# Reading a lattice constant from a plane-wave count

A plane-wave calculation expands each orbital in waves up to a kinetic-energy cutoff. Here those waves are only counted, for the two-atom cell of silicon, at two wave vectors: $k=0$ and the zone-boundary point X. The lattice constant $a$ went into the count but is on neither axis. It can be recovered from the figure.

**1. In panel (a), the dots and crosses change sides.** Compare them at 20 and 25 Ry. The smooth estimate $N_0$ divides the volume of a sphere in reciprocal space by the volume per lattice point. The true count $N$ depends on which points happen to lie inside the sphere, and that differs between the two wave vectors.

**2. In panel (b), all the sloping pieces fall at nearly the same rate.** Between jumps no wave enters, so $N$ is constant while $N_0$ keeps growing. The slopes therefore belong to the estimate, and the crystal's discreteness is all in the vertical rises.

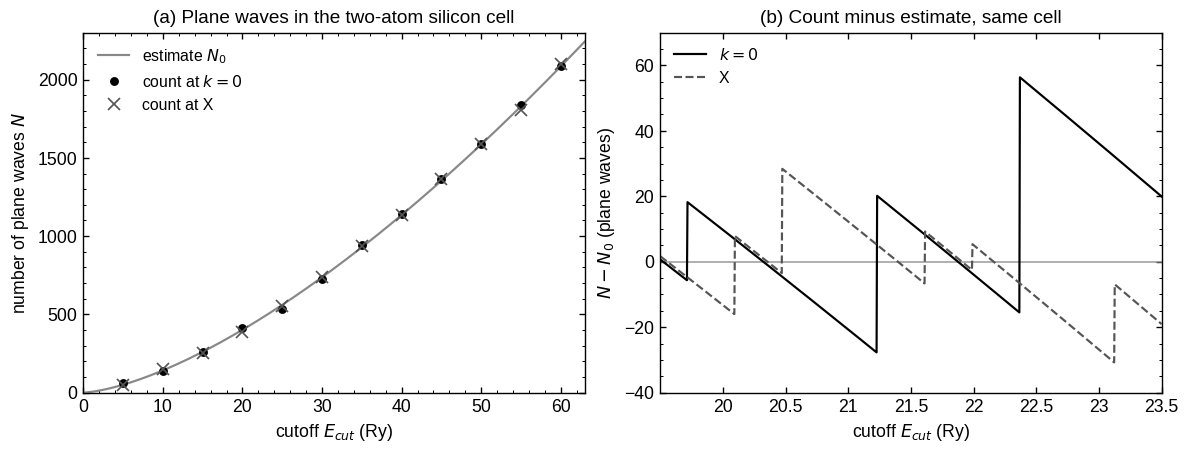

**3. The solid and dashed lines never rise at the same cutoff.** With lengths in bohr and energies in rydberg, a wave's kinetic energy is its squared wave vector, so waves enter at

$$E=\left(\frac{2\pi}{a}\right)^2 n,\qquad n=p^2+q^2+r^2,$$

with integers $p,q,r$. In this face-centred cubic lattice, $k=0$ takes the triples that are all even or all odd. Moving to X shifts one integer by one, which gives mixed triples. Squares leave remainder 0 or 1 on division by 4, so $n$ leaves remainder 0 or 3 for the solid line and 1 or 2 for the dashed one. No value of $n$ can serve both.

**4. Taken together, the rises form a ladder with even rungs.** Mark every rise, solid or dashed, along the energy axis. The closest neighbours are a little under 0.4 Ry apart, and the wider gaps are whole multiples of that step. One step is one unit of $n$, so its size is $(2\pi/a)^2$.

For a better value, take the distance from the first dashed rise to the last, which spans eight steps, and divide by eight. Then $a=2\pi/\sqrt{\text{step}}$ comes out a little above 10 bohr, or about 5.4 Å.

**5. Two rungs of the ladder are vacant.** They lie five steps apart, and neither line rises at them. The reason is arithmetic: some integers cannot be written as a sum of three squares. They are the numbers of the form $4^s(8t+7)$, with $s$ and $t$ zero or positive integers. Between 50 and 62 there are only two, $55=8\cdot6+7$ and $60=4\cdot15$.

**6. The vacancies number the rungs.** Dividing a cutoff by the step from observation 4 gives $n$ only to within about one unit, because a small error in the step is multiplied by nearly sixty. The vacant pair removes the doubt. The tallest solid rise stands one step below the upper vacancy, so it is $n=59$.

**7. A numbered rung gives a sharper ruler than the spacing.** Read the cutoff $E_{59}$ of that tallest rise, in rydberg, and insert it in

$$a=2\pi\sqrt{\frac{59}{E_{59}}}\ \text{bohr},\qquad 1\ \text{bohr}=0.529\ \text{Å}.$$

A reading error of 0.05 Ry is now compared with the whole distance from zero energy, more than 22 Ry, instead of the roughly 3 Ry used before. The square root halves the relative error again, leaving about 0.1% in $a$. Your result should agree with the 5.4 Å put into the count, a rounded value for silicon, to within about 0.01 Å.

**8. The ladder belongs to the lattice, not to silicon.** The atoms enter the count only through the cell they occupy. Another face-centred cubic crystal would have the same numbered rungs and the same vacancies, with every energy scaled by $1/a^2$. A lattice constant 1% larger would move the tallest rise down by about 2%, or roughly 0.4 Ry: slightly more than one full step of the ladder.